## Scattering in one dimension: the first trace formula

**Conventions.** A particle of constant mass $m$ moves in a real, piecewise continuous potential $V(x)$. With $V=\tfrac12\hbar^2U/m$ and $E=\tfrac12\hbar^2k^2/m$ the Schrödinger equation reads
$$-\psi''+U\psi=k^2\psi ,\qquad |U(x)|\le C\,e^{-c|x|},\quad c>0 .$$
A wave incident from the left is $e^{ikx}+r\,e^{-ikx}$ at $x\to-\infty$ and $t\,e^{ikx}$ at $x\to+\infty$, and $R=|r|^2$. Bound states have energies $-\tfrac12\hbar^2\kappa_n^2/m$ with $\kappa_n>0$. The Wronskian is $W(f,g)=fg'-f'g$. Integrals without limits run over the whole real line.

### Problem 1. The transmission amplitude at large $k$

Let $f_+(x,k)$ be the solution that approaches $e^{ikx}$ at $x\to+\infty$. Express $1/t$ through $f_+$, continue it to $\operatorname{Im}k>0$, and find $\ln t$ to order $1/k$.

**Solution.** Write $f_+=e^{ikx}\mu(x,k)$. The Schrödinger equation and the condition at $+\infty$ are equivalent to
$$\mu(x,k)=1+\int_x^\infty\frac{e^{2ik(y-x)}-1}{2ik}\,U(y)\,\mu(y,k)\,dy .$$
For $\operatorname{Im}k\ge0$, $k\ne0$, the fraction is at most $1/|k|$ in modulus. With $Q=\int|U|\,dx$, the $j$-th iterate is then at most $(Q/|k|)^j/j!$, so the series converges and
$$|\mu-1|\le e^{Q/|k|}-1 .$$
Each iterate is analytic in $k$ for $\operatorname{Im}k>0$, and so is $\mu$.

For real $k\neq0$ let $x\to-\infty$. Then $f_+\to a\,e^{ikx}+b\,e^{-ikx}$ with
$$a(k)=1-\frac1{2ik}\int U\mu\,dy,\qquad b(k)=\frac1{2ik}\int e^{2iky}U\mu\,dy .$$
Since $t f_+$ is the scattering state, $a=1/t$ and $b=r/t$. The integral for $a$ also defines its analytic continuation to $\operatorname{Im}k>0$. Replacing $\mu$ by 1 costs an error of order $1/k$ in the integral, so uniformly in $\operatorname{Im}k\ge0$
$$\ln t=-\ln a=\frac1{2ik}\int U\,dx+O(k^{-2}) .$$

For real $k$, $W(f_+^*,f_+)$ is independent of $x$. It equals $2ik$ at $+\infty$ and $2ik(|a|^2-|b|^2)$ at $-\infty$. Hence $|a|^2=1+|b|^2\ge1$ and $|t|^2=1-R$.

### Problem 2. Poles of $t$ and bound states

Show that the poles of $t$ in the upper half-plane are simple, finite in number, and lie at $k=i\kappa_n$. Determine how $t$ can behave at $k=0$.

**Solution.** Let $f_-$ be the solution that approaches $e^{-ikx}$ at $x\to-\infty$. For $\operatorname{Im}k>0$ the exponential in the integral equation vanishes as $x\to-\infty$ at fixed $y$, so $\mu\to a$ and $f_+\sim a\,e^{ikx}$ there. Evaluating the Wronskian at $-\infty$ gives
$$W(f_-,f_+)=2ik\,a(k).$$

*Position.* If $a(k_0)=0$, then $f_-=\gamma f_+$ with a constant $\gamma\ne0$. This function decays at both ends and is an eigenfunction with eigenvalue $k_0^2$. The Hamiltonian is self-adjoint, so $k_0^2$ is real, and $\operatorname{Im}k_0>0$ gives $k_0=i\kappa$. Conversely, a bound state is proportional to both $f_+$ and $f_-$, so $a$ vanishes there.

*Simplicity.* Let a dot denote $\partial/\partial k$. Differentiating the Schrödinger equation gives
$$\frac{d}{dx}W(f_-,\dot f_+)=-2kf_-f_+,\qquad \frac{d}{dx}W(\dot f_-,f_+)=2kf_-f_+ .$$
At $k=i\kappa$ the first Wronskian vanishes at $+\infty$ and the second at $-\infty$. Integrating each from its own end and adding,
$$2ik\,\dot a=2k\int f_-f_+\,dx\quad\Rightarrow\quad \dot a(i\kappa)=-i\gamma\int f_+^2\,dx .$$
The integral equation is real at $k=i\kappa$, so $f_+$ is real and $\dot a\neq0$.

*Number and origin.* The fraction in the integral equation equals $\int_0^{y-x}e^{2iku}du$. With $\eta=\max(0,-\operatorname{Im}k)$ it is at most $(y-x)e^{2\eta(y-x)}$ in modulus. The bound on $U$ therefore makes $f_\pm$ at $x=0$, and with them $W(f_-,f_+)$, analytic for $\operatorname{Im}k>-c/2$. Because $a\to1$ at large $|k|$, the zeros of $a$ with $\operatorname{Im}k>0$ lie in a bounded part of this region, whose closure is also inside it, so they are finite in number. At $k=0$, $a=W/2ik$ has at most a simple pole, and $|a|\ge1$ on the real axis excludes a zero. Thus $\ln t$ is at most logarithmically singular at the origin.

### Problem 3. The trace formula

Remove the poles of $t$ and integrate its logarithm around the upper half-plane. Deduce a lower bound on $\sum_n\kappa_n$.

**Solution.** Define
$$F(k)=t(k)\prod_n\frac{k-i\kappa_n}{k+i\kappa_n}.$$
Each factor cancels one simple pole and has modulus 1 on the real axis. As $a$ is finite for $\operatorname{Im}k>0$, $t=1/a$ has no zero there. So $\ln F$, taken on the branch that vanishes at infinity, is analytic in the upper half-plane. Each factor contributes $2\kappa_n/(ik)$ to the leading order of the logarithm, hence
$$\ln F=\frac1{ik}\Big(\frac12\int U\,dx+2\sum_n\kappa_n\Big)+O(k^{-2}).$$

Take the contour from $-K$ to $K$ along the real axis, with a small semicircle above the origin, closed by the counterclockwise arc $|k|=K$. The small semicircle contributes nothing as its radius goes to zero, since the singularity is at most logarithmic. On the large arc $\int dk/(ik)=\pi$. Cauchy's theorem with $K\to\infty$ gives
$$\lim_{K\to\infty}\int_{-K}^{K}\ln F\,dk=-\pi\Big(\frac12\int U\,dx+2\sum_n\kappa_n\Big).$$
On the real axis $\operatorname{Re}\ln F=\ln|t|=\tfrac12\ln(1-R)$. This is even in $k$, because $a(-k)=a(k)^*$. The real part of the last equation is therefore
$$\int_0^\infty\ln(1-R)\,dk=-\frac{\pi}{2}\int U\,dx-2\pi\sum_n\kappa_n ,$$
or
$$\boxed{\int U\,dx=-4\sum_n\kappa_n-\frac2\pi\int_0^\infty\ln\big(1-R(k)\big)\,dk } .$$

Since $0\le R<1$ for $k>0$, the logarithm is nonpositive and
$$\sum_n\kappa_n\ \ge\ -\frac14\int U\,dx .$$
Equality requires the integral of $\ln(1-R)$ to vanish. As $R$ is continuous for $k>0$, this happens if and only if $R(k)=0$ for every $k>0$.

### Problem 4. The Pöschl–Teller family

For a length $L$ and a number $\lambda>0$ let
$$U_\lambda(x)=-\frac{\lambda(\lambda+1)}{L^2}\operatorname{sech}^2\frac xL .$$
Find the bound states for $2\le\lambda<3$, and the transmission amplitude for $\lambda=2$.

**Solution.** Use $z=x/L$, $q=kL$ and $H_\lambda=-d^2/dz^2-\lambda(\lambda+1)\operatorname{sech}^2z$. With
$$A_\lambda=\frac{d}{dz}+\lambda\tanh z,\qquad A_\lambda^\dagger=-\frac{d}{dz}+\lambda\tanh z,$$
multiplication gives
$$A_\lambda^\dagger A_\lambda=H_\lambda+\lambda^2,\qquad A_\lambda A_\lambda^\dagger=H_{\lambda-1}+\lambda^2 .$$

*Bound states.* The equation $A_\lambda\psi=0$ has the normalisable solution $\operatorname{sech}^\lambda z$, with $\kappa L=\lambda$. Every other bound state $\psi$ of $H_\lambda$ yields a bound state $A_\lambda\psi$ of $H_{\lambda-1}$ at the same energy. In the other direction $A_\lambda^\dagger$ maps each bound state of $H_{\lambda-1}$ to one of $H_\lambda$; it annihilates none, since $A_\lambda^\dagger\phi=0$ has the growing solution $\cosh^\lambda z$. So lowering $\lambda$ by 1 removes the one state $\kappa L=\lambda$. The descent ends at an index in $[-1,0]$, where the potential is nonnegative and has no bound state. Therefore
$$\lambda=2:\ \kappa L=2,\,1;\qquad 2<\lambda<3:\ \kappa L=\lambda,\ \lambda-1,\ \lambda-2 .$$

*Transmission.* $H_0$ is free, so $A_2^\dagger A_1^\dagger e^{iqz}$ solves the problem for $\lambda=2$:
$$\psi=e^{iqz}\big(3\tanh^2z-1-q^2-3iq\tanh z\big).$$
It contains no $e^{-iqz}$ at either end, so $R=0$ for every $k>0$. The ratio of its amplitudes at $+\infty$ and $-\infty$ is
$$t=\frac{(q+i)(q+2i)}{(q-i)(q-2i)},$$
with poles at the two bound states.

### Problem 5. A graded AlGaAs well

Model the conduction-band edge of a graded AlGaAs well by the profile $U_\lambda$ with $\lambda=2$, measured from its value far from the well. The position-independent effective mass is an assumed 0.07 $m_e$, and the length is an assumed $L=$ 5 nm.

(a) Find the depth and the binding energies, and verify the trace formula.

(b) The depth is now made 5 % larger at fixed $L$ and mass. Find the new bound state and the integrated reflection.

**Solution.** (a) The energy scale is $\varepsilon=\tfrac12\hbar^2/(mL^2)=$ 21.8 meV. The depth is $6\varepsilon=$ 131 meV, and the binding energies are $4\varepsilon=$ 87.1 meV and $\varepsilon=$ 21.8 meV. From $\int\operatorname{sech}^2z\,dz=2$,
$$\int U\,dx=-\frac6L\cdot2=-4\cdot\frac3L,\qquad -4\sum_n\kappa_n=-4\left(\frac2L+\frac1L\right)=-4\cdot\frac3L.$$
The two sides agree with $R=0$, and the lower bound is attained: $\sum_n\kappa_n=3/L=$ 0.600 nm$^{-1}$.

(b) Let $s$ be the ratio of the new depth to the old one. Then $\lambda(\lambda+1)=6s$, so
$$\lambda=\sqrt{\frac14+6s}-\frac12,$$
which gives $\lambda=$ 2.059. This lies between 2 and 3, so there is a third bound state with $\kappa L=\nu\equiv\lambda-2$. Its binding energy is $\nu^2\varepsilon=$ 0.0766 meV.

The sums are now $\sum_n\kappa_n=3(1+\nu)/L$ and $\int U\,dx=-2(2+\nu)(3+\nu)/L$. The trace formula yields
$$-\int_0^\infty\ln(1-R)\,dk=\frac\pi2\Big(4\sum_n\kappa_n+\int U\,dx\Big)=\frac{\pi\,\nu(1-\nu)}{L},$$
which is 0.0350 nm$^{-1}$. The positive value shows that the deeper well reflects. Correspondingly, $\sum_n\kappa_n$ exceeds $-\tfrac14\int U\,dx$ by
$$\frac12\,\frac{\nu(1-\nu)}{L},$$
or 0.00558 nm$^{-1}$. These numbers belong to the model with its assumed mass and length.

The increase in depth is varied from zero up to a doubling of the depth, with $L=$ 5 nm and the mass held fixed, and the integrated reflection $-\int_0^\infty\ln(1-R)\,dk$ is plotted against it. The curve rises from zero to a maximum of 0.157 nm$^{-1}$ and returns to zero at twice the original depth, where the well is again reflectionless.

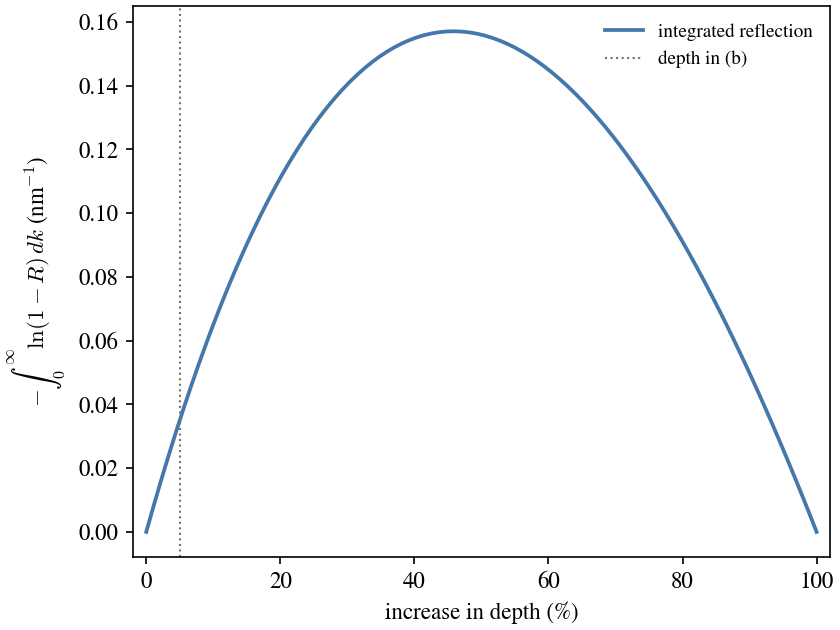

